**What is counted.** A cathodic current density j > 0 releases one hydroxide per electron: 2H₂O + 2e⁻ → H₂ + 2OH⁻. The metal renews a hydroxide coat of steady thickness without net current, Al + 3H₂O → Al(OH)₃ + (3/2)H₂, and the coat dissolves, Al(OH)₃ + OH⁻ ⇌ Al(OH)₄⁻. The yield Y counts Al atoms lost per external electron.

**Premises.** Ions diffuse steadily across a planar water film of thickness δ, in unbuffered supporting electrolyte, with constant diffusivities. Aluminate does not react within the film. At the coat, the aluminate and hydroxide concentrations obey c_A = Kc_OH. At first the sink holds neither ion, and protons and migration are omitted.

**Dimensions.** Among j/F (F is Faraday's constant), δ, D_A, D_OH and K, the first alone contains amount of substance, so it cannot enter Y. Time cancels through D_A/D_OH, leaving nothing to cancel the length δ. Thus Y is independent of current and film thickness.

**Balance.** Each aluminate consumes one hydroxide, so the outward fluxes J_A = D_A c_A/δ and J_OH = D_OH c_OH/δ sum to j/F. With λ = KD_A/D_OH,

c_OH = jδ/[FD_OH(1 + λ)],

Y₀ = FJ_A/j = λ/(1 + λ) = KD_A/(D_OH + KD_A) < 1.

**Solubility.** For λ ≪ 1, Y₀ = λ − λ² + …, and most charge leaves as hydroxide. For λ ≫ 1, Y₀ = 1 − 1/λ + …, and hydroxide supply limits the loss. The crossover, Y₀ = 1/2, lies at K = D_OH/D_A.

**Migration.** Admit a potential ψ(x), in units of RT/F and zero at the coat (x = 0). Either anion obeys J = −D(dc/dx − c dψ/dx), which integrates to J = Dc(0)/∫exp(−ψ)dx across the film. Both share this effective thickness, so Y₀ is unchanged.

**Slow dissolution.** Replace equilibrium by J_A = k(Kc_OH − c_A), with rate constant k and N = kδ/D_A. Equating this to the diffusive flux gives c_A = Kc_OH N/(1 + N), hence

Y = λ/(1 + λ + 1/N).

For large N, Y = Y₀[1 − 1/((1 + λ)N) + …]. For small N, Y = λN[1 − (1 + λ)N + …], so thickness matters again. The crossover, Y = Y₀/2, lies at N = 1/(1 + λ).

**Neutral is not empty.** Restore surface equilibrium. Let the aluminate-free sink hold H⁺ and OH⁻ at c₀, with [H⁺][OH⁻] = c₀² throughout. Recombination conserves J_OH − J_H, so j/F = J_A + J_OH − J_H. With u = c_OH/c₀, η = D_H/D_OH and s = jδ/(FD_OH c₀),

s = λu + (u − 1)(1 + η/u), Y = λu/s.

Since s rises with u, Y < 1 requires u > 1, that is, s > λ.

For large s, (1 + λ)u = s + 1 − η + O(1/s), so

Y = Y₀[1 − (η − 1)/s + O(1/s²)].

For small s, expand about the positive root u₀ of s(u) = 0:

Y = λu₀/s + λ/(1 + λ + η/u₀²) + O(s).

The divergence arises because the coat dissolves even without current. The leading terms of the small-s and large-s expansions, λu₀/s and Y₀, cross at s = (1 + λ)u₀.

**Numbers.** For a model Al line with an aged, gibbsite-like coat, assume K = 0.05, D_A = 10⁻⁹ m²/s, D_OH = 5 × 10⁻⁹ m²/s, D_H = 9 × 10⁻⁹ m²/s, c₀ = 10⁻⁴ mol/m³ and an atom density n = 6 × 10²² cm⁻³. Take j = 10 A/m² and δ = 10 μm.

Then λ = 0.0100, Y₀ = 0.00990 and c_OH = 0.205 mol/m³. The model line recedes at Y₀j/(en) = 0.0103 nm/s, with e the elementary charge.

At s = 2070, the neutral sink lowers Y by 0.039%. The current crossover lies at 0.00486 A/m², and Y exceeds one below 4.82 × 10⁻⁵ A/m². Slow dissolution halves the empty-sink yield at k = 9.9 × 10⁻⁵ m/s, so the equilibrium result requires k well above this value.

How small must the current be before a neutral sink changes the yield? The plot shows Y against j at surface equilibrium, with δ = 10 μm and the other parameters as above, together with the leading terms λu₀/s and Y₀, which cross at 0.00486 A/m². Well below this crossover Y grows as 1/j and exceeds one below 4.82 × 10⁻⁵ A/m²; above it, Y dips slightly under Y₀ = 0.00990 and then approaches that current-independent value from below.

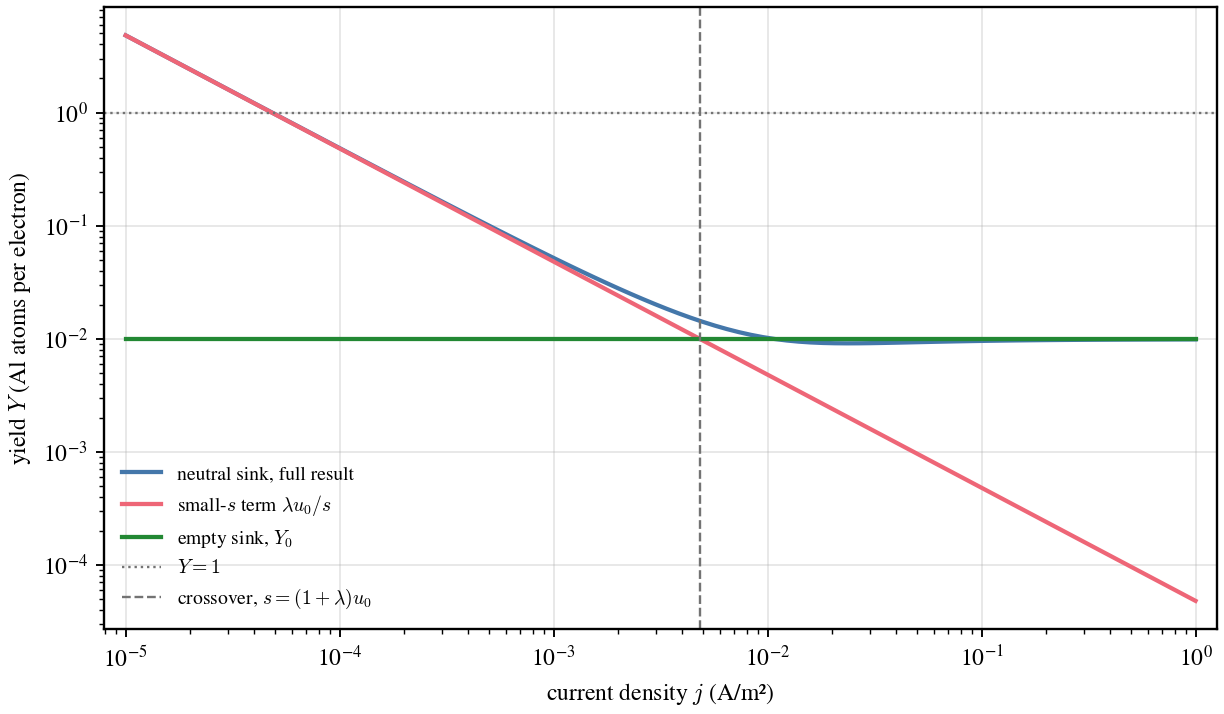

